Dear colleague,

Take the edge of your p$^+$ well as the line $x=0$ on a flat wafer $z=0$, with the well at $x<0$, and let nothing depend on the coordinate along the edge. The six problems below derive how far boron spreads from this edge through the gas, and their results hold under the following premises.

A stagnant, isothermal gas layer fills $0<z<d$. A dilute species with one boron atom per molecule and number density $c(x,z)$ diffuses in it with a constant coefficient $D_g$, in steady state, without convection or gas reactions. The flow above the layer sweeps the dopant away, so that $c=0$ at $z=d$. The well emits a constant flux $J_0$. The whole surface, well included, takes up the flux $k\,c(x,0)$, with a constant uptake velocity $k>0$. Boron taken up is buried by silicon growing at a uniform, constant rate $v$, and it neither re-evaporates nor diffuses in the solid. The surface is treated as fixed in the gas problem, and $c$ is bounded and continuous. With $\Theta$ the unit step function, we then have
\begin{equation}
\frac{\partial^2c}{\partial x^2}+\frac{\partial^2c}{\partial z^2}=0,\qquad c(x,d)=0,
\label{laplace}
\end{equation}
\begin{equation}
D_g\left.\frac{\partial c}{\partial z}\right|_{z=0}=k\,c(x,0)-J_0\,\Theta(-x).
\label{surface}
\end{equation}
The second equation equates the upward diffusive flux $-D_g\,\partial c/\partial z$ to emission minus uptake. I measure the strength of the uptake by the pure number
\begin{equation}
K=\frac{kd}{D_g}.
\end{equation}

\paragraph{Problem 1.} Find the solutions of the form $\phi(z)e^{-bx}$ beside the well, where there is no emission.

\paragraph{Solution.} Equations (\ref{laplace}) and (\ref{surface}) become
\begin{equation}
\phi''=-b^2\phi,\qquad \phi(d)=0,\qquad D_g\phi'(0)=k\phi(0).
\label{sl}
\end{equation}
This is a regular Sturm--Liouville problem, so its eigenvalues $b^2$ are real and its eigenfunctions form a complete orthogonal set on $0<z<d$. Multiplying by $\phi$ and integrating by parts gives
\begin{equation}
b^2\int_0^d\phi^2\,dz=\int_0^d(\phi')^2\,dz+\frac{k}{D_g}\,\phi(0)^2>0.
\end{equation}
Hence $b$ is real, and boundedness for $x\to+\infty$ selects $b>0$. The condition at the top is met by $\phi=\sin[b(d-z)]$. The condition at the wafer then reads $-D_g b\cos bd=k\sin bd$. With $\beta=bd$ it becomes
\begin{equation}
\beta\cot\beta=-K.
\label{roots}
\end{equation}
The same number $b$ thus sets the vertical shape of a mode and its lateral decay.

\paragraph{Problem 2.} Locate the positive roots $\beta_1<\beta_2<\dots$ of (\ref{roots}). Bound the longest decay length, $\lambda=1/b_1=d/\beta_1$, and find how it changes with $K$.

\paragraph{Solution.} The function $f(\beta)=\beta\cot\beta$ has the derivative
\begin{equation}
f'(\beta)=\frac{\sin\beta\cos\beta-\beta}{\sin^2\beta},
\end{equation}
which is negative for $\beta>0$ between the poles. For $n=1,2,\dots$, $f$ is positive between $(n-1)\pi$ and $(n-\frac12)\pi$, and it falls from $0$ to $-\infty$ between $(n-\frac12)\pi$ and $n\pi$. Each interval of the second kind therefore contains one root $\beta_n$, and those of the first kind contain none. Since $\tan\beta_n=-\beta_n/K$, the roots obey
\begin{equation}
\beta_n+\arctan\frac{\beta_n}{K}=n\pi,
\label{arctan}
\end{equation}
with the arctangent between $0$ and $\pi/2$. For $n=1$ we have $\pi/2<\beta_1<\pi$, that is,
\begin{equation}
\frac{d}{\pi}<\lambda<\frac{2d}{\pi}.
\label{bounds}
\end{equation}
At a root, (\ref{roots}) also gives
\begin{equation}
\sin^2\beta_n=\frac{\beta_n^2}{\beta_n^2+K^2},\qquad
\sin\beta_n\cos\beta_n=-\frac{K\beta_n}{\beta_n^2+K^2}.
\label{trig}
\end{equation}
Inserting these into $f'(\beta_n)\,d\beta_n/dK=-1$ yields
\begin{equation}
\frac{d\beta_n}{dK}=\frac{\beta_n}{\beta_n^2+K^2+K}>0.
\label{slope}
\end{equation}
Stronger uptake therefore shortens $\lambda$ monotonically, from $2d/\pi$ as $K\to0$ to $d/\pi$ as $K\to\infty$. At fixed $d$, no change of $k$ or $D_g$ can alter your decay length by more than a factor of two.

The monotonic shortening that follows from (\ref{slope}) is shown in the figure, where $\lambda/d=1/\beta_1$ is computed from (\ref{roots}) and plotted against $K$ between the two bounds (\ref{bounds}). The curve passes from the upper bound to the lower one around $K$ of order one and flattens on either side, where $\lambda$ hardly depends on the uptake. The vertical line marks $K=10$, the value for the parameters assumed in Problem 6, at which $\lambda$ is already close to $d/\pi$.

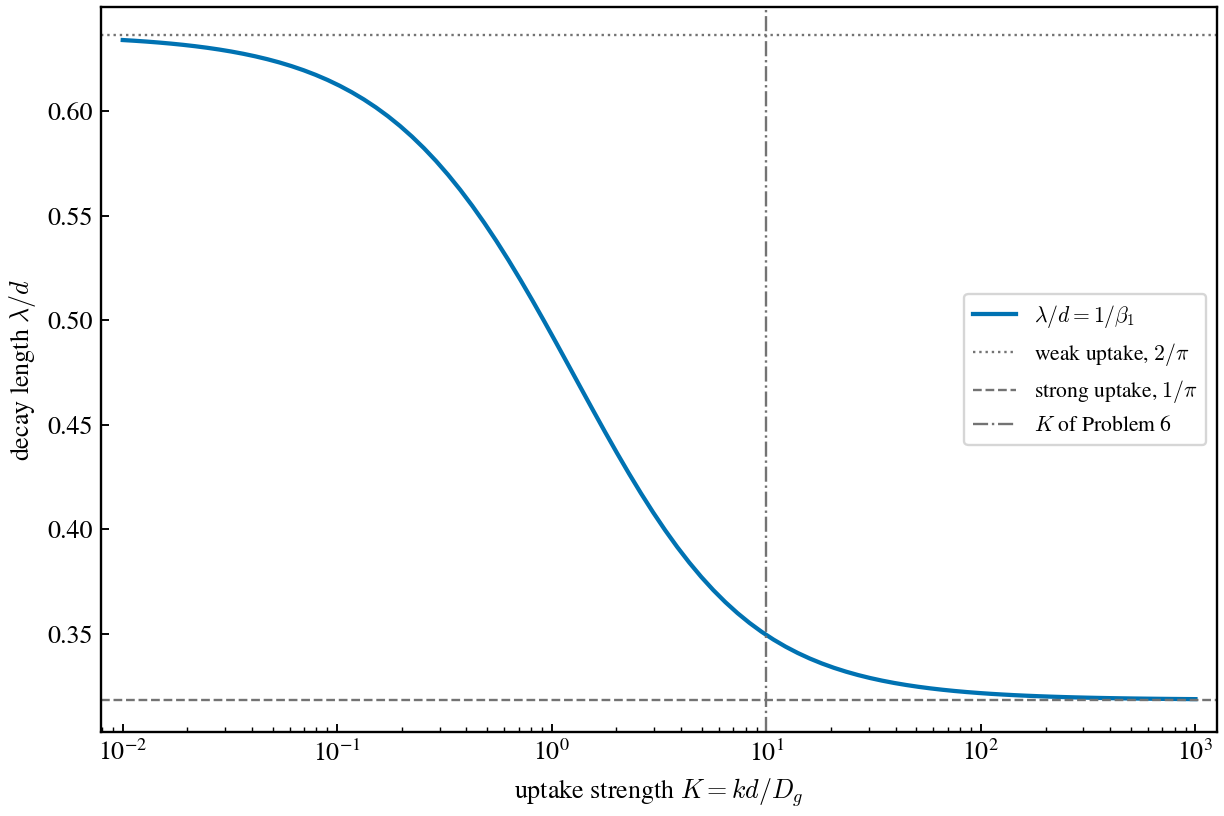

\paragraph{Problem 3.} Find how strongly the well excites each mode, and obtain the density $N(x)$ of boron incorporated from the gas at $x>0$.

\paragraph{Solution.} Expand $c=\sum_n a_n(x)\phi_n(z)$, with $\phi_n=\sin[b_n(d-z)]$ and $b_n=\beta_n/d$. By (\ref{trig}) the norms are
\begin{equation}
M_n=\int_0^d\phi_n^2\,dz=\frac d2\left(1-\frac{\sin\beta_n\cos\beta_n}{\beta_n}\right)
=\frac d2\,\frac{\beta_n^2+K^2+K}{\beta_n^2+K^2}.
\label{norm}
\end{equation}
Multiply Laplace's equation by $\phi_n$ and integrate over $z$, twice by parts. The boundary terms at $z=d$ vanish. At $z=0$ the terms containing $k$ cancel by (\ref{surface}) and (\ref{sl}), while the emission term remains:
\begin{equation}
a_n''-b_n^2a_n=-b_n^2A_n\,\Theta(-x),\qquad
A_n=\frac{J_0\sin\beta_n}{D_gM_nb_n^2}.
\end{equation}
The bounded solution with $a_n$ and $a_n'$ continuous at the edge is
\begin{equation}
a_n=A_n\left(1-\frac12e^{b_nx}\right)\quad(x<0),\qquad
a_n=\frac12A_ne^{-b_nx}\quad(x>0).
\end{equation}
The $A_n$ are bounded by a constant times $1/n^2$, so the series converges uniformly and may be evaluated at $z=0$, where $\phi_n=\sin\beta_n$. With (\ref{trig}) and (\ref{norm}) this gives
\begin{equation}
c(x,0)=\frac{J_0d}{D_g}\sum_{n=1}^{\infty}\frac{e^{-\beta_nx/d}}{\beta_n^2+K^2+K},\qquad x>0.
\end{equation}
Far inside the well the $a_n$ become constant, so $c$ tends to the solution of (\ref{laplace}) and (\ref{surface}) that is independent of $x$:
\begin{equation}
c_s(z)=\frac{J_0\,(d-z)}{D_g\,(1+K)}.
\end{equation}
Conservation of boron at the growing surface gives $N(x)=k\,c(x,0)/v$. As a reference, take the density $N_s=k\,c_s(0)/v$ that is re-incorporated from the gas far inside the well. Both $J_0$ and $v$ cancel from the ratio:
\begin{equation}
R(x)=\frac{N(x)}{N_s}=\sum_{n=1}^{\infty}w_ne^{-\beta_nx/d},\qquad
w_n=\frac{1+K}{\beta_n^2+K^2+K}.
\label{profile}
\end{equation}

\paragraph{Problem 4.} Show that the tail of the profile decays with the length $\lambda$, and bound the contribution of the higher modes. Does a well of finite width $W$ change this length?

\paragraph{Solution.} The weights $w_n$ are positive and decrease with $n$. The left side of (\ref{arctan}), as a function of $\beta$, has the slope $1+K/(K^2+\beta^2)$, which is less than $1+1/K$. It rises by $\pi$ from one root to the next, so
\begin{equation}
\beta_{n+1}-\beta_n>\delta,\qquad \delta=\frac{\pi K}{K+1}.
\end{equation}
For $n\ge2$ the $n$th term of (\ref{profile}) is therefore smaller than the first term times $e^{-(n-1)\delta x/d}$. Summing this geometric series gives
\begin{equation}
w_1e^{-x/\lambda}<R(x)<w_1e^{-x/\lambda}\,[1+\epsilon(x)],\qquad
\epsilon(x)=\frac{1}{e^{\delta x/d}-1}.
\label{tail}
\end{equation}
Since $\epsilon\to0$ as $x\to\infty$, the tail is a single exponential, and $\lambda$ is the lateral autodoping length. The function $\epsilon(x)$ tells you from which distance onward that exponential represents the profile to a chosen accuracy.

A well occupying $-W<x<0$ is the difference of two half-plane sources. By linearity its profile at $x>0$, referred to the same $N_s$, is $R(x)-R(x+W)$. Each weight is multiplied by $1-e^{-b_nW}$, which lies between $0$ and $1$. The lowest mode survives with the weight $w_1(1-e^{-W/\lambda})$, and the decay length is unchanged.

\paragraph{Problem 5.} Find a closed form for $\lambda$ at strong uptake, $K\gg1$, with an error bound. Find also the sensitivity of $\lambda$ to $k$.

\paragraph{Solution.} For $y>0$ we have $y-y^3/3<\arctan y<y$. Put $y=\beta_1/K$ in (\ref{arctan}) and divide by $\beta_1$:
\begin{equation}
1+\frac1K-\frac{\beta_1^2}{3K^3}<\frac{\pi}{\beta_1}<1+\frac1K.
\end{equation}
Multiplying by $d/\pi$ and using $\beta_1<\pi$ gives
\begin{equation}
\lambda_0-\frac{\pi d}{3K^3}<\lambda<\lambda_0,\qquad
\lambda_0=\frac1\pi\left(d+\frac{D_g}{k}\right).
\label{strong}
\end{equation}
Up to a term of order $d/K^3$, the decay length is thus that of a layer with two perfectly absorbing walls whose height is increased by $D_g/k$. From (\ref{slope}), at fixed $d$ and $D_g$,
\begin{equation}
S=\frac{\partial\ln\lambda}{\partial\ln k}=-\frac{K}{\beta_1^2+K^2+K}.
\label{sens}
\end{equation}
Because $\lambda/d$ depends on $K$ alone, the corresponding sensitivity to the height, at fixed $k$ and $D_g$, is $\partial\ln\lambda/\partial\ln d=1+S$.

\paragraph{Problem 6.} Apply this to boron beside your p$^+$ well under a layer with $d=2$ mm. Take the assumed model parameters $D_g=4$ cm$^2$/s and $k=200$ cm/s, so that the numbers below belong to this model. Find the decay length, the profile, and the distance beyond which $R$ is below 0.1\,\%. What changes for a well of width $W=0.1$ mm, and how well would a measured $\lambda$ determine $k$?

\paragraph{Solution.} Before any kinetic parameter is chosen, (\ref{bounds}) confines $\lambda$ between 0.637 mm and 1.27 mm. The assumed parameters give $K=10$, for which the lowest root of (\ref{roots}) is $\beta_1=2.863$. Hence
\begin{equation}
\lambda=\frac{d}{\beta_1}=0.6986\ \mathrm{mm}.
\end{equation}
The strong-uptake formula (\ref{strong}) gives $\lambda_0=0.7003$ mm, too large by less than 2.1 $\mu$m.

The leading weight is $w_1=0.0931$, and $\delta=2.86$. The table compares the lowest mode with the sum of the first six terms of (\ref{profile}), and lists the bound $\epsilon$ on the relative contribution of all higher modes.

\begin{center}
\begin{tabular}{cccc}
\hline
$x$ (mm) & $R$, lowest mode (\%) & $R$, six modes (\%) & $\epsilon$ (\%)\\
\hline
1 & 2.22 & 2.75 & 31.5\\
2 & 0.532 & 0.557 & 6.10\\
4 & 0.0304 & 0.0304 & 0.332\\
\hline
\end{tabular}
\end{center}

Call the required level $R_*$. The lowest mode reaches it at $x_1=\lambda\ln(w_1/R_*)$. Both $R$ and $\epsilon$ decrease with $x$, so (\ref{tail}) places the crossing $x_*$ of the full profile in the interval
\begin{equation}
x_1<x_*<x_1+\lambda\ln[1+\epsilon(x_1)],
\end{equation}
that is, between 3.167 mm and 3.175 mm from the edge. For the well of finite width, the far tail is multiplied by $1-e^{-W/\lambda}=0.133$ and keeps its logarithmic slope.

Equation (\ref{sens}) gives $S=-0.0846$. To first order, and with $d$ and $D_g$ known, each percent of error in your measured $\lambda$ becomes 11.8 percent of error in $k$. A one percent change of $d$, in turn, changes $\lambda$ by 0.915 percent. At this strong uptake the decay length therefore responds mainly to the height of the stagnant layer: it lies 9.7\,\% above the limit $d/\pi$, and the boron tail beside your well falls by a factor of ten over every $\lambda\ln10=1.61$ mm.

Yours,

your colleague in theory